# Appendix: Cell volume and potential range from counted bands

## A.1 Model and conventions

The model describes electrons in fcc aluminium by one local potential $V(\mathbf r)$, which is real, bounded and has the period of the lattice. Its infimum and supremum are $V_-$ and $V_+$, and its range is $D=V_+-V_-$. The mass is the free-electron mass $m$. There is no spin-dependent term, and all counts are per spin. The primitive cell has volume $\Omega$, the cubic lattice parameter is $a$, and $\mathbf G$ runs over the reciprocal lattice.

Bloch's theorem turns the Schrödinger equation into a problem on one cell for each wave vector $\mathbf k$ of the Brillouin zone:

$$H(\mathbf k)=T(\mathbf k)+V,\qquad T(\mathbf k)=\frac{(\mathbf p+\hbar\mathbf k)^2}{2m},$$

acting on lattice-periodic functions. The plane waves $e^{i\mathbf G\cdot\mathbf r}$ diagonalise $T(\mathbf k)$ with eigenvalues $\hbar^2|\mathbf k+\mathbf G|^2/2m$. In ascending order these are the free levels $\varepsilon_n(\mathbf k)$.

The unknowns are $\Omega$, $a$ and a lower limit on $D$. The data are counts of plane waves and of bands.

## A.2 The data

A band calculation keeps, at each $\mathbf k$, the plane waves with $\hbar^2|\mathbf k+\mathbf G|^2/2m\le E_{\rm cut}$, where $E_{\rm cut}=$ 200 eV. Its levels are $\tilde E_n(\mathbf k)$. The zero of energy is the level $\tilde E_1(\mathbf 0)$, called the band bottom here, and $V$ is measured from the same zero.

The following values are made for the exercise and rounded as data are. The zone-averaged number of plane waves is $M=$ 106.6, with an error of at most $\delta M=$ 0.05. The zone-averaged number $N_i$ of levels at or below the threshold $E_i$ has an error of at most $\delta N=$ 0.005. These limits cover rounding and the averaging over a finite mesh of $\mathbf k$. The thresholds are settings and carry no error.

| $E_i$ (eV) | $N_i$ |
|---|---|
| 20 | 3.30 |
| 30 | 6.09 |
| 40 | 9.43 |
| 50 | 13.21 |

**Problem.** Find $\Omega$ and $a$ with their errors, and find the largest lower limit on $D$ that the band bottom and the separate counts provide through the min-max bounds.

## A.3 Why the levels can be counted

For $\lambda>\max(|V_-|,|V_+|)$ the operator $(T+\lambda)^{-1}$ is diagonal in plane waves, and its eigenvalues tend to zero as $|\mathbf G|\to\infty$. It is therefore compact. Its norm is at most $1/\lambda$, so $V(T+\lambda)^{-1}$ has norm below 1 and the inverse in

$$(H+\lambda)^{-1}=(T+\lambda)^{-1}\left[1+V(T+\lambda)^{-1}\right]^{-1}$$

exists as a bounded operator. A compact operator times a bounded one is compact. Hence $H(\mathbf k)$ has a compact resolvent, and its spectrum consists of discrete levels $E_1(\mathbf k)\le E_2(\mathbf k)\le\dots$ of finite multiplicity that tend to infinity.

The min-max principle for such an operator reads

$$E_n(\mathbf k)=\min_{\dim S=n}\ \max_{\psi\in S,\ \|\psi\|=1}\langle\psi|H(\mathbf k)|\psi\rangle ,$$

where $S$ runs over subspaces of the form domain of $H(\mathbf k)$. For normalised $\psi$ the expectation value of $V$ lies between $V_-$ and $V_+$. Inserting this gives

$$\varepsilon_n(\mathbf k)+V_-\le E_n(\mathbf k)\le\varepsilon_n(\mathbf k)+V_+ ,$$

and therefore $|E_n-\varepsilon_n|\le\max(|V_-|,|V_+|)$.

Truncation restricts $S$ to the span of the retained plane waves. A minimum over fewer subspaces cannot be lower, so $\tilde E_n(\mathbf k)\ge E_n(\mathbf k)$ for each retained $n$. The retained plane waves carry the lowest free levels. Applying the same argument inside their span gives

$$\varepsilon_n(\mathbf k)+V_-\le\tilde E_n(\mathbf k)\le\varepsilon_n(\mathbf k)+V_+ .\tag{A1}$$

The bounds thus hold for the calculated levels themselves, and the inference needs no premise about convergence with $E_{\rm cut}$.

At $\mathbf k=\mathbf 0$ and $n=1$ both $\varepsilon_1$ and $\tilde E_1$ vanish. Equation (A1) then gives

$$V_-\le 0\le V_+ .\tag{A2}$$

## A.4 From the counts to the unknowns

### Plane waves

Let $N_0(\varepsilon)$ be the zone average of the number of free levels at or below $\varepsilon$. As $\mathbf k$ covers the zone and $\mathbf G$ the reciprocal lattice, $\mathbf k+\mathbf G$ covers reciprocal space once, apart from zone boundaries of zero volume. The average is the volume of a sphere divided by the zone volume $(2\pi)^3/\Omega$. With $q=\sqrt{2m\varepsilon}/\hbar$ and $\varepsilon\ge0$,

$$N_0(\varepsilon)=\frac{\Omega}{(2\pi)^3}\,\frac{4\pi q^3}{3}=\frac{\Omega}{6\pi^2}\left(\frac{2m\varepsilon}{\hbar^2}\right)^{3/2}.\tag{A3}$$

For $\varepsilon<0$ the count is zero. The retained plane waves are those counted by $N_0(E_{\rm cut})$, so $M=N_0(E_{\rm cut})$ and

$$\Omega=\frac{6\pi^2\hbar^3M}{(2mE_{\rm cut})^{3/2}} .\tag{A4}$$

The potential does not enter this step. The fcc primitive vectors $\tfrac a2(0,1,1)$, $\tfrac a2(1,0,1)$ and $\tfrac a2(1,1,0)$ span the volume $a^3/4$, so $a=(4\Omega)^{1/3}$.

### Bands

Let $N(E)$ be the zone-averaged number of calculated levels at or below $E$, with $0<E<E_{\rm cut}$. If $\tilde E_n\le E$, then (A1) gives $\varepsilon_n\le E-V_-$. Conversely, let $\varepsilon_n\le E-V_+$. By (A2) this free level is below $E_{\rm cut}$, so its plane wave is retained, and (A1) gives $\tilde E_n\le E$. Averaging over the zone yields

$$N_0(E-V_+)\le N(E)\le N_0(E-V_-).\tag{A5}$$

For $N(E)>0$, define an offset $v$ by $N(E)=N_0(E-v)$. Since $N_0$ increases strictly for positive argument, (A5) is equivalent to

$$V_-\le v\le V_+ .$$

Dividing $N_0(E_i-v_i)=N_i$ by $N_0(E_{\rm cut})=M$ removes $\Omega$, $m$ and $\hbar$:

$$v_i=E_i-\epsilon_i,\qquad \epsilon_i=E_{\rm cut}\left(\frac{N_i}{M}\right)^{2/3}.\tag{A6}$$

A positive $v_i$ is a lower limit on $V_+$. Together with $V_-\le0$ it gives $D\ge v_i$. If the potential were constant, (A2) would make it zero and each $v_i$ would vanish.

## A.5 How the errors carry through

Equation (A4) is linear in $M$, and $a$ varies as $M^{1/3}$. To first order for $a$,

$$\frac{|\delta\Omega|}{\Omega}\le\frac{\delta M}{M},\qquad \frac{|\delta a|}{a}\le\frac{\delta M}{3M}.$$

The differential of (A6) is

$$dv_i=-\frac{2\epsilon_i}{3}\left(\frac{dN_i}{N_i}-\frac{dM}{M}\right),$$

so to first order the error of the offset is at most

$$\delta v_i=\frac{2\epsilon_i}{3}\left(\frac{\delta N}{N_i}+\frac{\delta M}{M}\right).\tag{A7}$$

The lower limit needs no linearisation. Since $v_i$ falls with $N_i$ and rises with $M$, its smallest value within the data limits is

$$v_i^{\rm low}=E_i-E_{\rm cut}\left(\frac{N_i+\delta N}{M-\delta M}\right)^{2/3}.\tag{A8}$$

The two terms of (A7) depend on energy in opposite ways. Inserting $N=M(\epsilon/E_{\rm cut})^{3/2}$ gives

$$\delta v(\epsilon)=\frac{2}{3M}\left(\delta N\,\frac{E_{\rm cut}^{3/2}}{\epsilon^{1/2}}+\delta M\,\epsilon\right).$$

At fixed $\delta N$ and $\delta M$ the first term falls with $\epsilon$ and the second rises. Setting the derivative to zero yields the minimum:

$$\epsilon_*=E_{\rm cut}\left(\frac{\delta N}{2\,\delta M}\right)^{2/3},\qquad \delta v(\epsilon_*)=\frac{2\,\delta M}{M}\,\epsilon_* .\tag{A9}$$

For the present error limits $\epsilon_*=$ 27.1 eV, where the offset is known to within 0.0255 eV. A higher threshold does not by itself give a better offset.

The error limit $\delta v$ falls steeply at low $\epsilon$, passes through a shallow minimum at $\epsilon_*$ and then rises slowly, with the four counts of the data on both sides of the minimum. The figure shows $\delta v(\epsilon)$ and its contributions from $\delta N$ and $\delta M$, with $E_{\rm cut}=$ 200 eV, $M=$ 106.6, $\delta N=$ 0.005 and $\delta M=$ 0.05 held fixed.

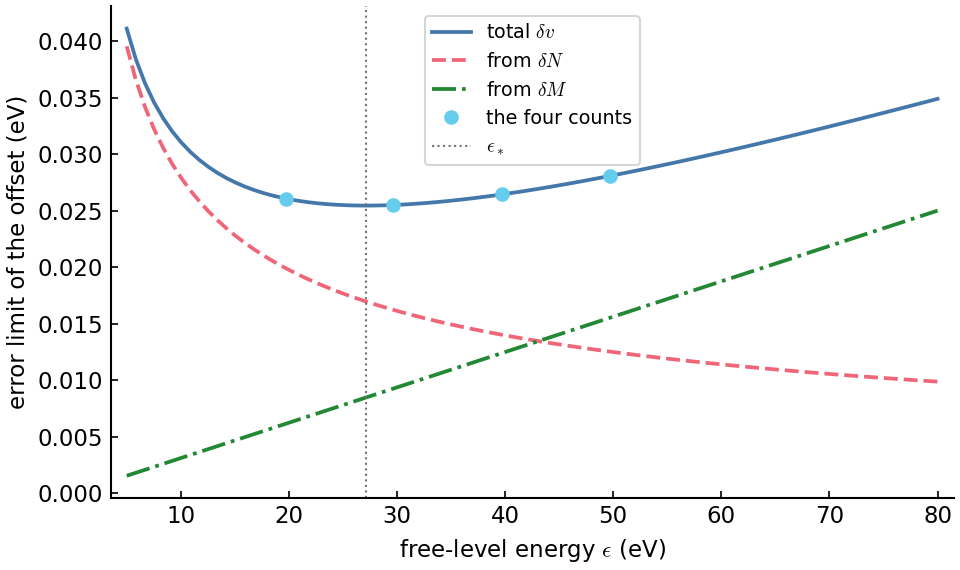

## A.6 Solution

Equation (A4) gives

$$\Omega=16.60\ \text{Å}^3,\qquad a=4.0492\ \text{Å},$$

with errors of at most 0.008 Å$^3$ and, to first order, 0.0006 Å.

Equations (A6) to (A8) give the offsets. The third and fourth columns are the contributions of $\delta N$ and $\delta M$ to $\delta v_i$. All entries are in eV.

| $E_i$ | $v_i$ | from $\delta N$ | from $\delta M$ | $v_i^{\rm low}$ |
|---|---|---|---|---|
| 20 | 0.282 | 0.0199 | 0.0062 | 0.256 |
| 30 | 0.333 | 0.0162 | 0.0093 | 0.308 |
| 40 | 0.293 | 0.0140 | 0.0124 | 0.267 |
| 50 | 0.288 | 0.0125 | 0.0155 | 0.260 |

The largest entry of the last column belongs to the threshold of 30 eV. The result for the potential is

$$D=V_+-V_-\ge 0.308\ \text{eV}.$$

This limit is positive, so the data exclude a constant potential. It uses one band count and the plane-wave count, each at its least favourable value, so no assumption about correlated errors enters.

Subtracting a constant $c$ from the potential leaves $D$ unchanged. Because $D=(V_+-c)+(c-V_-)$, the larger of $|V_+-c|$ and $|V_--c|$ is at least $D/2$. Whatever constant is subtracted, the remaining potential therefore reaches a strength of at least 0.154 eV.

The inequalities set no upper limit on $D$, since lowering $V_-$ or raising $V_+$ leaves them satisfied. The mean of the potential can be placed on one side of the band bottom. The constant function is a retained plane wave at $\mathbf k=\mathbf 0$, and its energy expectation value is the cell average $\bar V$. The min-max principle gives $\bar V\ge\tilde E_1(\mathbf 0)=0$.

## A.7 Check against the Weyl count

If the potential is ignored, the inferred volume predicts $N_0(E_i)=M(E_i/E_{\rm cut})^{3/2}$ bands. The same number is the average size of a plane-wave basis with cutoff $E_i$.

| $E_i$ (eV) | $N_0(E_i)$ | $N_i/N_0(E_i)$ |
|---|---|---|
| 20 | 3.37 | 0.9789 |
| 30 | 6.19 | 0.9834 |
| 40 | 9.53 | 0.9890 |
| 50 | 13.32 | 0.9914 |

The ratio equals $(1-v_i/E_i)^{3/2}$. It is also the factor by which a volume derived from $N_i$ with $v_i$ set to zero would differ from (A4). In the table it rises towards 1 with the threshold.

For the untruncated $H(\mathbf k)$ the bounds (A5) hold at each $E$, because all plane waves are then present. For $E>\max(|V_-|,|V_+|)$ they give

$$\left(1-\frac{V_+}{E}\right)^{3/2}\le\frac{N(E)}{N_0(E)}\le\left(1-\frac{V_-}{E}\right)^{3/2}.$$

Both sides tend to 1 as $E\to\infty$. The zone-averaged number of bands per spin therefore approaches $\Omega(2mE/\hbar^2)^{3/2}/(6\pi^2)$ in ratio, for any bounded periodic potential. In this limit the count determines the cell volume, while the offset $v$ stays between $V_-$ and $V_+$.